FREEZE-OUT PENALTY ON A DEEP-DOPANT EMITTER

Definition

A p-i-n diode loses holes from its drift region into the n-emitter, where they recombine. At the emitter side of the drift region let n = p = n_L. The emitter coefficient h_n is defined by

J_p = q h_n n_L²  (1)

J_p: magnitude of the hole current density entering the emitter. q > 0: elementary charge. Energies are in energy units and k is Boltzmann's constant.

Premises

(a) The emitter is uniform, with donor density N_D and no acceptors. The donor level lies E_d below the emitter's conduction band edge. g is the statistical weight of the neutral donor divided by that of the ionised donor.
(b) Boltzmann statistics hold for both bands. Donor occupancy follows the electron quasi-Fermi level, also under injection.
(c) The emitter gap is smaller than the drift-region gap by dEg. The product N_C N_V is the same on both sides.
(d) Both quasi-Fermi levels are flat across the thin transition layer, and no recombination occurs in it. n_L ≫ n_i.
(e) Low injection: the hole density p_E at the emitter edge is far below the equilibrium electron density n₀. Equilibrium holes are neglected in the neutrality condition.
(f) Holes in the emitter move by diffusion, with constant D_p and lifetime τ_p. L_p = √(D_p τ_p). The emitter thickness W is much larger than L_p, and the excess hole density is zero at the contact.

Step 1. Ionised donors

Donor statistics give

N_D⁺ = N_D / [1 + g exp((E_F − E_D)/kT)].

From n = N_C exp(−(E_C − E_F)/kT) and E_C − E_D = E_d,

exp((E_F − E_D)/kT) = (n/N_C) exp(E_d/kT).

Hence

N_D⁺ = N_D n₁/(n + n₁),  n₁ = (N_C/g) exp(−E_d/kT).  (2)

Step 2. Majority density

Neutrality without injection is n₀ = N_D⁺. With (2),

n₀² + n₁n₀ − n₁N_D = 0.

The positive root is

n₀ = (n₁/2)[√(1 + 4N_D/n₁) − 1].  (3)

Weak ionisation means n₀ ≪ N_D. By (2), n₀/N_D = n₁/(n₀ + n₁), so n₁ ≪ n₀. The linear term of the quadratic then drops out against n₀²:

n₀ ≈ √(n₁N_D) = √(N_D N_C exp(−E_d/kT)/g).  (4)

Step 3. Injection leaves n close to n₀

With injected holes, neutrality reads n − N_D⁺(n) = p. The left side vanishes at n₀, and its slope is

1 + N_D n₁/(n + n₁)² > 1.

Therefore 0 ≤ n − n₀ ≤ p. With p ≤ p_E ≪ n₀, the majority density may be set to n₀ throughout the emitter.

At n₀ the slope equals 1 + n₀/(n₀ + n₁), which tends to 2 for weak ionisation. To first order, half of the injected hole charge is then balanced by extra free electrons, and half by donors that capture an electron.

Step 4. Hole density at the emitter edge

Let Δ be the separation of the quasi-Fermi levels. Boltzmann statistics give

drift region: n_L² = N_C N_V exp(−E_g/kT) exp(Δ/kT),
emitter edge: n₀ p_E = N_C N_V exp(−(E_g − dEg)/kT) exp(Δ/kT).

Δ is the same in both lines by premise (d). Division gives

p_E = n_L² exp(dEg/kT)/n₀.  (5)

The equilibrium hole density is n_i² exp(dEg/kT)/n₀. Since n_L ≫ n_i, it is dropped against p_E, and p_E is also the excess density at the edge.

Step 5. Hole current

Let x run from the emitter edge into the emitter. Steady state requires

D_p p″ = p/τ_p, or p″ = p/L_p².

With p(0) = p_E and p(W) = 0,

p(x) = p_E sinh((W − x)/L_p)/sinh(W/L_p).

The current density at the edge is

J_p = −q D_p p′(0) = q (D_p/L_p) p_E coth(W/L_p).

For W ≫ L_p the coth tends to 1:

J_p = q (D_p/L_p) p_E.  (6)

Check by counting recombination: the thick-emitter profile is p_E exp(−x/L_p), and its integrated rate is p_E L_p/τ_p = p_E D_p/L_p, which is the flux in (6).

Step 6. Emitter coefficient

Insert (5) into (6) and compare with (1):

h_n = (D_p/L_p) exp(dEg/kT)/n₀.  (7)

For weak ionisation, (4) gives

h_n = (D_p/L_p) exp(dEg/kT) / √(N_D N_C exp(−E_d/kT)/g).  (8)

Step 7. Freeze-out penalty

Reference: an emitter with the same N_D, D_p, L_p and dEg, but with every donor ionised, so that n₀ = N_D. Let Φ be h_n divided by its reference value. By (7), Φ = N_D/n₀. By (4), its weak-ionisation form is

Φ_w = √(g N_D/N_C) exp(E_d/(2kT)).  (9)

The exponential alone equals this penalty if and only if g N_D = N_C. The exponential has a second meaning: for two weakly ionised emitters that differ in donor depth alone, the ratio of h_n is exp(δE_d/(2kT)), where δE_d is the difference in depth.

Root (3) gives the penalty without the weak-ionisation step:

Φ = 1/2 + √(1/4 + Φ_w²).  (10)

Since √(1/4 + Φ_w²) − Φ_w = (1/4)/[√(1/4 + Φ_w²) + Φ_w], this difference lies between 0 and 1/(8Φ_w). So Φ exceeds Φ_w by at least 1/2 and at most 1/2 + 1/(8Φ_w).

Doping dependence: at fixed D_p, L_p, dEg and E_d, (8) gives h_n ∝ 1/√N_D. Quadrupling N_D halves h_n. In the fully ionised reference it would quarter h_n.

Step 8. Exchange of carrier labels

Steps 1 to 7 keep their form under electrons ↔ holes, N_D → N_A, N_C ↔ N_V, E_d → E_a (acceptor level above the valence band edge) and g → g_A. For a p-emitter,

h_p = (D_n/L_n) exp(dEg/kT)/p₀,
p₀ ≈ √(N_A N_V exp(−E_a/kT)/g_A),
Φ_w = √(g_A N_A/N_V) exp(E_a/(2kT)).  (11)

The electron current density into the anode is J_n = q h_p n_L².

Numerical illustration: model of an aluminium-doped 4H-SiC anode at 250 K

Given: N_A = 2 × 10¹⁸ cm⁻³, thickness W = 2 µm, edge density n_L = 10¹⁵ cm⁻³, total current density J = 5 A/cm².

Assumed model parameters at this temperature:
E_a = 0.2 eV, g_A = 4
N_V = 2 × 10¹⁹ cm⁻³, N_C = 10¹⁹ cm⁻³
D_n = 3 cm²/s, L_n = 0.3 µm
hole mobility μ_p = 50 cm²/(V s)
dEg = 20 meV

The results below are those of the model.

Majority density. kT = 21.5 meV, so p₁ = (N_V/g_A) exp(−E_a/kT) = 4.65 × 10¹⁴ cm⁻³. The square-root law gives p₀ = 3.05 × 10¹⁶ cm⁻³, and the full root gives 3.03 × 10¹⁶ cm⁻³. The ionised fraction is 1.51 %.

Penalty. In (11) the exponential is 104 and the prefactor √(g_A N_A/N_V) is 0.632. Their product is Φ_w = 65.6. The full root gives Φ = 66.1.

E_a is varied in the plot of the penalty, with T = 250 K, N_A = 2 × 10¹⁸ cm⁻³, N_V = 2 × 10¹⁹ cm⁻³ and g_A = 4 held fixed. For deep acceptors Φ_w merges with the full root on the logarithmic scale, whereas for the shallowest it drops below 1 and the full root does not. The exponential alone runs parallel to Φ_w, higher by a factor of 1.58.

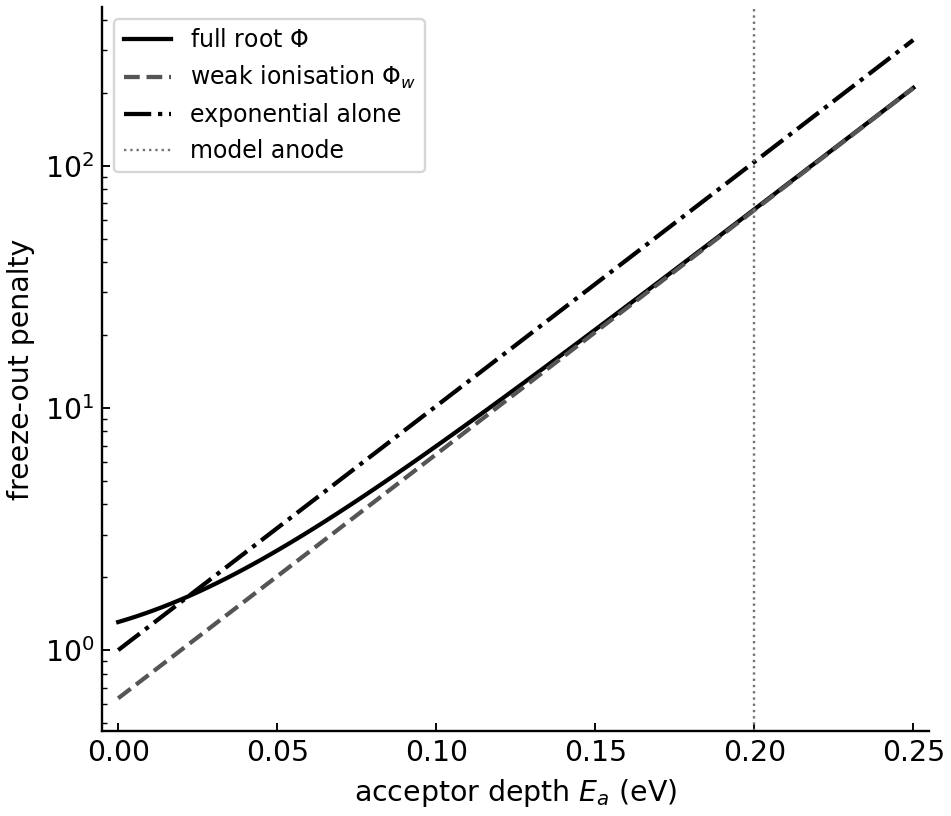

Emitter coefficient. The weak-ionisation law gives h_p = 8.30 × 10⁻¹² cm⁴/s, and the full root gives 8.36 × 10⁻¹² cm⁴/s. The fully ionised reference has 1.27 × 10⁻¹³ cm⁴/s.

Current. With the full root, J_n = 1.34 A/cm², which is 26.8 % of J. At the same n_L the reference would take 0.405 % of J.

Check of the premises:
– Low injection: the electron density at the anode edge is 8.36 × 10¹³ cm⁻³, or 0.28 % of p₀.
– Thick emitter: coth(W/L_n) − 1 = 3.2 × 10⁻⁶.
– Equilibrium carriers: with the compiled gap of 3.26 eV (Deguchi 2016), n_i = 2.0 × 10⁻¹⁴ cm⁻³, far below n_L.
– Diffusion: deep in the anode holes carry all of J, and the field is J/(q μ_p p₀) = 20.6 V/cm. For an electron profile exp(−x/L_n), the Einstein relation makes the ratio of drift to diffusion equal to q × field × L_n/kT = 0.029.

Result: in this model, freeze-out raises the anode's recombination coefficient by a factor of 66.1.